Disk electrode: what a finite anode distance does to the primary current distribution

A disk of radius a, flush in an insulating plane and facing a distant counter electrode through an electrolyte of conductivity κ, has the primary current distribution and resistance

  i/i_avg = 1/(2√(1 − r²/a²)),   R₀ = 1/(4κa).   (1)

Here r is the distance from the centre of the disk, and i_avg = I/(πa²) for a total current I.

This page examines the word "distant". We replace the counter electrode at infinity by a plane anode at a height H above the disk. The resistance then changes at first order in a/H, and the shape of the distribution at third order. For a 200 mm wafer with the anode at an assumed distance of 300 mm, the resistance falls by 14.4 %, while the current density at the centre, at fixed total current, rises by less than 1 %.

Premises and conventions

The wafer is the cathode and lies in the plane z = 0, with the electrolyte at z > 0. Result (1) rests on four premises.

A. The electrolyte obeys Ohm's law with uniform κ, so its potential φ satisfies Laplace's equation.

B. Each electrode is an equipotential, and the potential jump between metal and electrolyte does not depend on the local current. The electrolyte next to each electrode is then an equipotential too.

C. The disk is flush in an unbounded insulating plane, and there are no side walls.

D. The counter electrode is at infinity.

We keep A, B and C and drop D. Let u be the potential of the electrolyte next to the anode minus the local φ. Then u = 0 at the anode and u = V on the wafer, where V > 0 is the ohmic drop. The plating current density i = −κ ∂u/∂z at z = 0 is positive on the wafer and zero on the insulator. The resistance is R = V/I.

Lengths in the wafer plane are measured in units of a. We write

  x = r/a,   η = √(1 − x²),   f = i/i_avg,   ε = a/H.

A prime marks a source point, ρ is the distance between two points of the disk in units of a, and d²x is the scaled area element. Area integrals run over the unit disk.

Where the assumption enters

Draw a small current dI through one point of the insulating plane. With the anode at infinity, this current crosses hemispheres of area 2πs² uniformly, s being the distance from the point. Integrating Ohm's law inward from infinity gives u = dI/(2πκs). This is the step that uses premise D: it fixes the response to a point current.

Add up these responses over the wafer and require the sum to equal V at each point of it. In scaled variables,

  R/R₀ = (2/π²) ∫ f(x′) K(ρ) d²x′  for x < 1,   ∫ f d²x = π,   (2)

with the kernel K = 1/ρ. At this stage R₀ = 1/(4κa) is just a unit of resistance. The task is to find the f that makes the first integral independent of x; the constant value then gives R.

Two integrals are needed. To do them, take polar coordinates (ρ, θ) about the observation point, with θ measured from the radius through that point. The area element ρ dρ dθ cancels the factor 1/ρ. The directions θ and θ + π together form a chord of half-length b, where b² = 1 − x² sin²θ. At a distance t from the midpoint of the chord, η′² = b² − t². Along the chord, 1/η′ therefore integrates to π and η′ integrates to πb²/2. Integrating over θ from 0 to π gives

  ∫ d²x′/(η′ρ) = π²,   ∫ η′ d²x′/ρ = (π²/2)(1 − x²/2).   (3)

The first of these is independent of x. Since ∫ d²x/η = 2π, the normalised solution is f₀ = 1/(2η), and (2) gives R = R₀. This proves (1).

We will also need averages weighted with f₀. The ring between x and x + dx carries the fraction |dη| of the current, so these averages are integrals over η from 0 to 1. With x² = 1 − η² they are ⟨x²⟩ = 2/3 and ⟨x⁴⟩ = 8/15.

The kernel with an anode at height H

Let the anode be the unbounded plane z = H. The point response must now have u = 0 on that plane and still send no current through z = 0. Place images of the point current at z = 2nH, for all nonzero integers n, with signs (−1)ⁿ. Together with the original, this array is even about z = 0 and odd about z = H, so it meets both conditions. Equation (2) keeps its form, with

  K(ρ) = 1/ρ + 2 Σ (−1)ⁿ/√(ρ² + 4n²/ε²),   (4)

where the sum runs over n = 1, 2, 3, …

Each square root can be expanded in powers of ρ when ρ < 2/ε. Two points of the disk are at most ρ = 2 apart, so the expansion converges over the whole wafer for ε < 1, that is, for H > a. A single image contributes

  1/√(ρ² + 4n²/ε²) = ε/(2n) − ε³ρ²/(16n³) + 3ε⁵ρ⁴/(256n⁵) − …

The alternating sums of 1/n, 1/n³ and 1/n⁵, with signs (−1)ⁿ, are −ln 2, −3ζ(3)/4 and −15ζ(5)/16, where ζ is the Riemann zeta function. Hence

  K = 1/ρ − ε ln 2 + c₃ε³ρ² − c₅ε⁵ρ⁴ + …,   (5)

  c₃ = 3ζ(3)/32,   c₅ = 45ζ(5)/2048.

First correction: the resistance

The term −ε ln 2 does not depend on position. In (2) it multiplies the total current, ∫ f d²x = π, and shifts the potential by the same amount everywhere on the wafer. The distribution f₀ thus still makes the wafer an equipotential, and the shift goes entirely into the resistance:

  R/R₀ = 1 − (2 ln 2/π) ε,   or   R = 1/(4κa) − ln 2/(2πκH),   (6)

to first order in ε. The resistance is lowered, and the amount removed does not depend on the radius of the wafer. Since (5) has no term in ε², neither R nor f changes at second order.

First correction to the distribution

The term c₃ε³ρ² is the first that varies across the wafer. Averaged over the angle between the two points, ρ² becomes x² + x′². Acting on f₀, the term therefore adds

  πc₃ε³(x² + 2/3)

to the integral in (2). The current has to rearrange so as to cancel the part in x² without changing I. Write f = f₀ + βg, with

  g = (3η − 1/η)/2 = (2 − 3x²)/(2η).

This function carries no net current, because ∫ g d²x is π times the integral of 3η² − 1 from 0 to 1, which vanishes. Its potential follows from the two integrals (3):

  ∫ g(x′) d²x′/ρ = (π²/8)(2 − 3x²).   (7)

The constant term of the kernel gives zero on g. The ρ² term acting on βg is of order ε⁶, since β will turn out to be of order ε³. Through third order, (2) reads

  R/R₀ = 1 − (2 ln 2/π) ε + (β/4)(2 − 3x²) + (2c₃ε³/π)(x² + 2/3).

The terms in x² cancel when 3β/4 = 2c₃ε³/π. This fixes β and gives the corrected distribution:

  i/i_avg = [1 + β(2 − 3x²) + O(ε⁵)]/(2√(1 − x²)),   β = ζ(3)ε³/(4π).   (8)

The two remaining constants, β/2 and 4c₃ε³/(3π), are equal and add up to β. The resistance through third order is

  R/R₀ = 1 − (2 ln 2/π) ε + ζ(3)ε³/(4π).   (9)

By (8), bringing the anode in from infinity at fixed I moves current from the rim toward the centre. The current density at the centre rises by the fraction 2β, and the change passes through zero at x = √(2/3). The inverse square root at the rim survives, with its amplitude multiplied by 1 − β.

Integrating (8) from x to the rim gives the share of the current that lands outside the radius x:

  S(x) = √(1 − x²) (1 − βx²).   (10)

The next term in the resistance

The first term left out of (9) can be found without solving for f again. Multiply (2) by f₀(x) and integrate over the disk. In the part containing 1/ρ, do the x integral first, using (3). The result is

  R/R₀ = 1 + (2/π³) ∫∫ f₀(x) [K(ρ) − 1/ρ] f(x′) d²x d²x′.

Replacing f by f₀ on the right makes an error of order ε⁶, because the difference carries no net current and is of order ε³. Through fifth order, each power of ρ in (5) can then be replaced by its average with both points weighted by f₀.

The average ⟨ρ²⟩ = 4/3 reproduces the third-order term of (9). The angular average of ρ⁴ is x⁴ + x′⁴ + 4x²x′², so ⟨ρ⁴⟩ = 16/15 + 16/9 = 128/45. The next term of R/R₀ is thus

  −(2/π) c₅ε⁵ ⟨ρ⁴⟩ = −ζ(5)ε⁵/(8π).   (11)

Size for a wafer in a copper tank

Take a wafer of diameter 200 mm, plated over its whole face, so that a = 100 mm. The tank is a model with the assumed anode distance H = 300 mm, an assumed bath conductivity κ = 50 S/m and an assumed mean current density of 100 A/m². The figures below belong to this model. They correspond to ε = 0.333 and I = 3.14 A.

With the anode at infinity, R₀ = 0.0500 Ω and the ohmic drop is 157 mV. The first-order term of (9) removes 14.7 % of R₀, and the third-order term gives back 0.354 %. The corrected resistance is 0.0428 Ω and the drop is 135 mV. The fifth-order term (11) would remove a further 0.017 % of R₀.

If you inferred the conductivity of this bath from its resistance by using (1), you would obtain κR₀/R, which is too high by 16.8 %.

The distribution moves much less. By (8), the current density at the centre rises by 0.71 %, the amplitude at the rim falls by 0.35 %, and the change reverses sign at r = 81.6 mm. The outermost 10 mm of the radius make up 19.0 % of the area. By (10), this ring takes 43.6 % of the current with the anode at infinity and 43.5 % with the anode at H. For a uniform current efficiency, Faraday's law makes the initial growth rate of the copper proportional to i, so the same fractions apply to the deposit.

The relative corrections depend on ε and contain neither κ nor I. For the model tank and three other assumed anode distances, the terms are:

  H (mm)    ε    first order in R/R₀ (%)    third order in R/R₀ (%)    centre, 2β (%)
  200    0.500    −22.1    +1.2    +2.4
  300    0.333    −14.7    +0.35    +0.71
  500    0.200    −8.83    +0.077    +0.15
  1000    0.100    −4.41    +0.0096    +0.019

To keep the leading correction below a fraction δ, the resistance needs H > (2 ln 2/π) a/δ, and the centre current density needs H > a [ζ(3)/(2πδ)]^(1/3). For δ = 1 % these distances are 4.4 m and 0.27 m. At that tolerance the anode of the model tank counts as distant for the centre current density, but not for the resistance.

The two leading corrections cross the tolerance δ = 1 % more than a decade apart in H, and the model tank lies between the crossings. The figure shows both against the anode distance for a = 100 mm, on logarithmic axes. The fall of the resistance dies away only as 1/H and the rise of the centre current density as 1/H³, so the gap between the lines widens as the anode recedes.

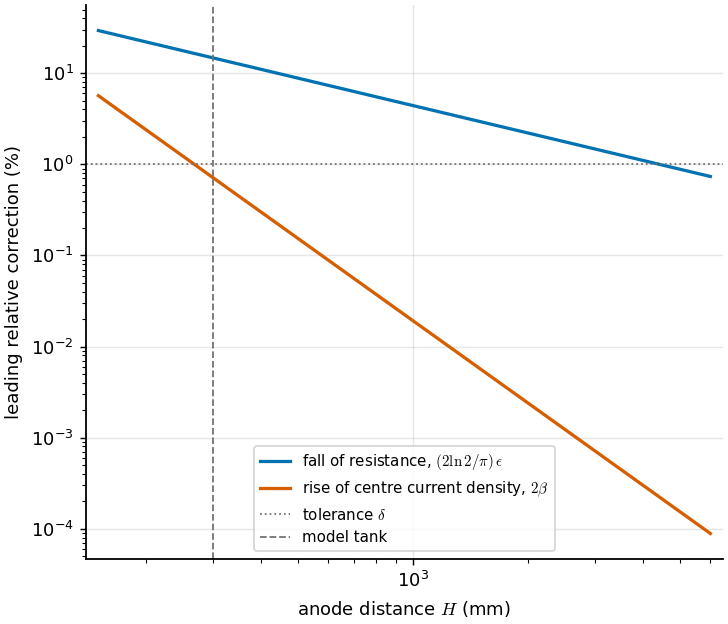

Check against the unexpanded kernel

The series can be checked by solving (2) with the whole of (4). The Bessel integral 1/√(ρ² + z²) = ∫ exp(−q|z|) J₀(qρ) dq, with q running from 0 to ∞, turns the image sum into a geometric series and gives K = ∫ J₀(qρ) tanh(q/ε) dq.

Expand f in the functions P₂ₘ(η)/(|P₂ₘ(0)| η) for m = 0, 1, 2, where P₂ₘ is a Legendre polynomial. Their Hankel transforms are the spherical Bessel functions j₂ₘ(q). Projecting (2) on the same three functions (Galerkin's method) leads to the matrix

  Mₘₙ = ∫ j₂ₘ(q) j₂ₙ(q) tanh(q/ε) dq = πδₘₙ/(8m + 2) − 2 ∫ j₂ₘ(q) j₂ₙ(q) dq/(exp(2q/ε) + 1),

with δₘₙ the Kronecker delta. The expansion coefficients are proportional to the first column (w₀, w₁, w₂) of the inverse of M, and the normalisation sets the first coefficient to 1/2. It follows that R/R₀ = 2/(πw₀), and that the centre current density is (w₀ + 2w₁ + 8w₂/3)/w₀ times its value in (1).

For the model tank this gives R/R₀ = 0.85629. Equation (9) gives 0.85645, and adding (11) gives 0.85628. The rise at the centre comes out as 0.66 %, against 0.71 % from the leading term in (8).

Range of validity

Equations (8) to (11) are expansions in a/H, built on a kernel series that converges for H > a. They hold under premises A, B and C, for an unbounded plane anode parallel to the wafer.